Free to ambipolar transition with a constant density ratio

1. Premises and conventions

I treat a plane hydrogen discharge between two parallel absorbing plates at x = −d/2 and x = +d/2. A microwave field heats the electrons. The plasma is symmetric about the midplane x = 0. My aim is one diffusion coefficient D_s for the electrons, valid in the model from the first electrons at breakdown up to the dense steady discharge.

I use these premises.

(a) There are electrons of density n_e and one species of singly charged positive ion of density n_i. There are no negative ions.
(b) Each ionization makes one electron and one ion, at the rate ν n_e per unit volume, with ν uniform. Charges are lost at the plates and not in the volume.
(c) The densities do not vary within a microwave period. The microwave field averages to zero over the period, so its product with a density also averages to zero. E then denotes the slow field along x that the space charge makes.
(d) Both fluxes are the sum of diffusion and drift, with uniform coefficients D_e, D_i, μ_e, μ_i, all positive. The gas is at rest.
(e) D_i < D_e.
(f) The ratio r = n_i/n_e is the same at every x. This is the constant-ratio assumption.
(g) The transport coefficients stay fixed when I compare discharges of different density, and ν takes whatever value the steady state requires.

The elementary charge is e > 0. Fluxes are positive towards +x, and a prime means d/dx. I write n for n_e, so n_i = rn, and n_0 for the electron density at the midplane.

2. Equal fluxes

In the steady state the two continuity equations are

Γ_e′ = νn,  Γ_i′ = νn.

Their difference gives (Γ_e − Γ_i)′ = 0, so Γ_e − Γ_i does not depend on x. By symmetry both fluxes vanish at x = 0. Hence Γ_e = Γ_i = Γ everywhere.

This equality does not require n_e = n_i. It follows from equal production and symmetry, so I can use it at any r.

3. Eliminating the field

With n_i = rn the two flux equations read

Γ = −D_e n′ − μ_e n E,  (1)
Γ = −r D_i n′ + r μ_i n E.  (2)

I multiply (1) by rμ_i and (2) by μ_e and add. The field terms are −rμ_iμ_e nE and +rμ_iμ_e nE, and they cancel:

(rμ_i + μ_e) Γ = −r(μ_i D_e + μ_e D_i) n′.

Therefore Γ = −D_s n′ with

D_s = r(D_e μ_i + D_i μ_e)/(rμ_i + μ_e).  (3)

For the field I set the right-hand sides of (1) and (2) equal and collect terms:

(μ_e + rμ_i) nE = −(D_e − rD_i) n′,

so that

E = −A n′/n,  A = (D_e − rD_i)/(μ_e + rμ_i).  (4)

Two values of r mark the ends of the transition. At r = 1, equation (3) becomes the ambipolar coefficient

D_a = (D_e μ_i + D_i μ_e)/(μ_i + μ_e).

At r = D_e/D_i the field coefficient A vanishes, and (1) then gives D_s = D_e. This is free diffusion: each species diffuses by itself, and the slower ions need the larger density to carry the same flux.

4. Density profile

Inserting Γ = −D_s n′ into the electron continuity equation gives

D_s n″ + νn = 0.

I take n = 0 at the plates as the absorbing boundary condition. The symmetric solution that is positive between the plates is

n = n_0 cos(x/Λ),  Λ = d/π,  (5)

and substitution fixes the ionization frequency:

ν = D_s/Λ².  (6)

Λ is the diffusion length of the gap.

5. Poisson's equation fixes r

From (4) and (5), n′/n = −(1/Λ) tan(x/Λ). The field and its slope are then

E = (A/Λ) tan(x/Λ),  E′ = A/[Λ² cos²(x/Λ)].

Poisson's equation requires

E′ = e(n_i − n_e)/ε₀ = e(r − 1) n_0 cos(x/Λ)/ε₀.

The left side grows towards the plates while the right side falls, so for A > 0 a constant r cannot satisfy this at every x. I close the model by imposing Poisson's equation at the midplane:

A/Λ² = e(r − 1) n_0/ε₀.  (7)

I define the electron temperature, in energy units, by T_e = eD_e/μ_e. The Debye length at the midplane is then given by

λ_D² = ε₀T_e/(e²n_0) = ε₀D_e/(eμ_e n_0).

Three dimensionless quantities shorten the algebra:

p = (Λ/λ_D)²,  m = μ_i/μ_e,  δ = D_i/D_e.

I multiply (7) by μ_eΛ²/D_e. The right side becomes (r − 1)p. The left side is μ_eA/D_e, which (4) turns into (1 − rδ)/(1 + rm). So

p(r − 1) = (1 − rδ)/(1 + rm).  (8)

Solved for p, this is

(Λ/λ_D)² = (1 − rδ)/[(r − 1)(1 + rm)].  (9)

6. One value of r for each density

For n_0 > 0 we have p > 0. If r ≤ 1, the left side of (8) is zero or negative, while the right side is positive because δ < 1. If r ≥ 1/δ, the left side is positive and the right side is zero or negative. Both cases are contradictions, so

1 < r < D_e/D_i.

On this interval the numerator of (9) falls with r and the denominator rises. Thus p decreases strictly from infinity to zero as r runs from 1 to 1/δ. Each p therefore belongs to one r, and r falls as the density rises.

To get r from p, I multiply out (8):

pm r² + [p(1 − m) + δ] r − (1 + p) = 0.

The product of the two roots is negative, so one root is positive. With b = p(1 − m) + δ it is

r = 2(1 + p)/{b + √[b² + 4pm(1 + p)]}.  (10)

I wrote the root with the square root in the denominator so that p = 0 can be inserted directly. This gives r = 1/δ, the free limit. For p → ∞ the root tends to 1, the ambipolar limit.

7. How D_s falls

In the present variables (3) is

D_s/D_e = r(m + δ)/(1 + rm).  (11)

Its derivative with respect to r is (m + δ)/(1 + rm)², which is positive. Since r falls with rising density, D_s also falls steadily, from D_e to D_a.

Subtracting (11) from 1 gives

1 − D_s/D_e = (1 − rδ)/(1 + rm),

and by (8) this equals p(r − 1). Hence

D_s/D_e = 1 − (r − 1)(Λ/λ_D)².  (12)

Equation (12) shows what controls the fall. The term subtracted from 1 is the fraction of the electron diffusion flux that the drift in the space-charge field cancels. It contains the charge excess r − 1 as well as (Λ/λ_D)². A large ion excess can therefore make the cancellation appreciable while λ_D is still larger than Λ.

8. Where the fall is half complete, measured from D_e to zero

I now look for the density at which D_s = D_e/2. Such a point exists if D_a < D_e/2, which is the condition m + 2δ < 1. Setting (11) equal to 1/2 gives

2r(m + δ) = 1 + rm,  so r_h = 1/(m + 2δ).

Equation (12) then gives 1/2 = (r_h − 1)p_h, or

p_h = (m + 2δ)/[2(1 − m − 2δ)].  (13)

This is less than 1 whenever m + 2δ < 2/3. Under that condition the electron diffusion coefficient has already halved before λ_D has come down to Λ.

9. How close to ambipolar at λ_D = Λ

Dividing (11) by D_a/D_e = (m + δ)/(1 + m) gives

D_s/D_a = r(1 + m)/(1 + rm),

and subtracting 1 leaves

D_s/D_a − 1 = (r − 1)/(1 + rm).

I replace r − 1 by means of (8):

D_s/D_a − 1 = (1 − rδ)/[p(1 + rm)²].

The numerator lies between 0 and 1 and the squared bracket exceeds 1. Therefore

D_a < D_s < D_a[1 + (λ_D/Λ)²].  (14)

At λ_D = Λ the coefficient is already below 2D_a. The condition λ_D = Λ thus marks the approach to the ambipolar end of the transition. For m + 2δ < 2/3 the halving of D_s comes earlier, at the lower density given by (13).

10. Consequence for breakdown and the steady discharge

In the limit n_0 → 0, equation (6) gives the breakdown condition ν_b = D_e/Λ². At any n_0 > 0 we have D_s < D_e, so the steady state needs ν = D_s/Λ² < ν_b. With ν held at ν_b, the model has no steady solution of finite density. The passage from breakdown to a steady discharge therefore requires the ionization frequency to come down, towards D_a/Λ² at high density.

11. Numerical illustration: a model microwave discharge in H₂

The gap is d = 2 cm and the gas temperature is 300 K. I assume that the ions have the gas temperature and obey the Einstein relation D_i = μ_i kT_i/e. The other parameters are assumed values of the model: T_e = 3 eV, μ_e = 3 × 10⁵ cm²/(V s) and μ_i = 10⁴ cm²/(V s).

The diffusion length is Λ = 0.637 cm. The coefficients are

D_e = μ_eT_e/e = 9.00 × 10⁵ cm²/s,
D_i = 259 cm²/s,
D_a = 2.93 × 10⁴ cm²/s.

The ratios are m = 0.0333 and δ = 2.87 × 10⁻⁴, so the free limit has r = 1/δ = 3480.

Because p is proportional to n_0, I write p = n_0/n_L, where n_L is the density at which λ_D = Λ:

n_L = ε₀D_e/(eμ_eΛ²) = 4.09 × 10⁶ cm⁻³.

For each chosen n_0, equation (10) gives r, (11) gives D_s/D_e and (6) gives ν:

n_0 (cm⁻³) | Λ/λ_D | r | D_s/D_e | ν (s⁻¹)
10³ | 0.0156 | 320 | 0.922 | 2.05 × 10⁶
10⁵ | 0.156 | 23.7 | 0.445 | 9.88 × 10⁵
10⁷ | 1.56 | 1.39 | 0.0447 | 9.92 × 10⁴
10⁹ | 15.6 | 1.00 | 0.0327 | 7.25 × 10⁴

The breakdown value is ν_b = 2.22 × 10⁶ s⁻¹, and the ambipolar limit is D_a/Λ² = 7.23 × 10⁴ s⁻¹.

From (13), D_s has fallen to D_e/2 at p_h = 0.0175, which is the density

n_h = p_h n_L = 7.18 × 10⁴ cm⁻³.

There the Debye length is still 7.55 times Λ. At the higher density n_L, where λ_D = Λ, equation (10) gives r = 1.94 and D_s = 1.88 D_a, in agreement with the bound (14). In this model discharge, D_s therefore halves while the Debye length exceeds the diffusion length, and it lies within a factor of two of D_a when the two lengths are equal.

Electron density n_0 at the midplane is varied in the plot of D_s/D_e, with d = 2 cm, T_g = 300 K, T_e = 3 eV, μ_e = 3 × 10⁵ cm²/(V s) and μ_i = 10⁴ cm²/(V s) held fixed. The curve leaves the free value at low density, passes one half at n_h, well before n_L, and levels off at the ambipolar value D_a/D_e only beyond n_L.

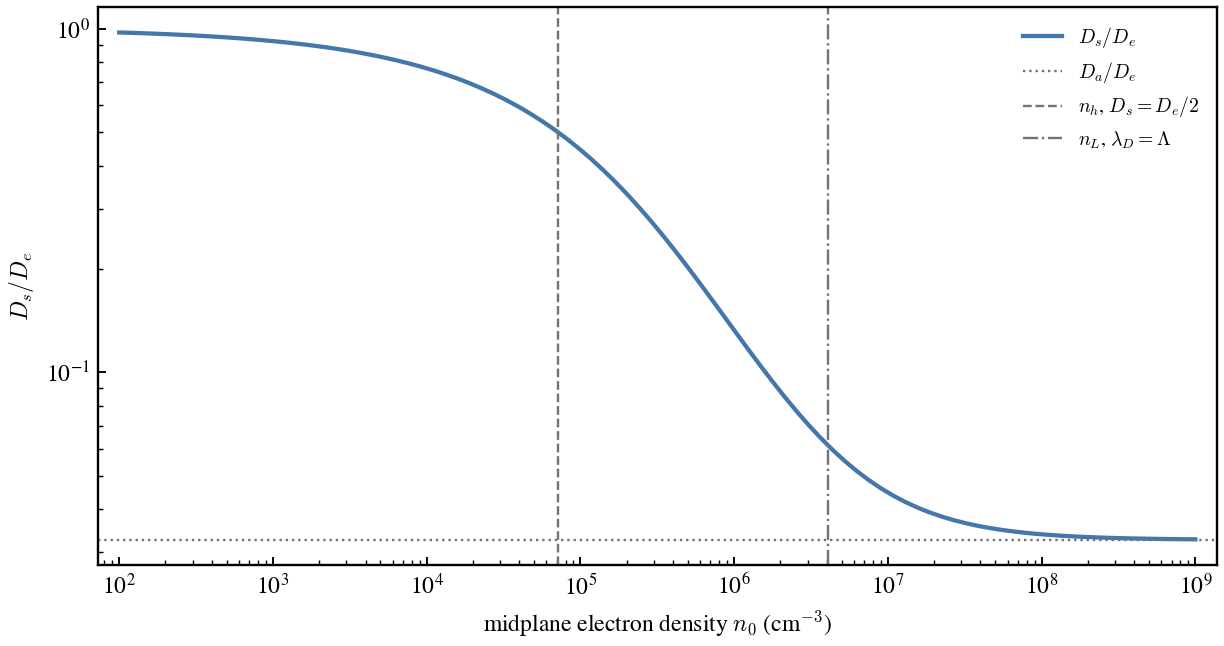

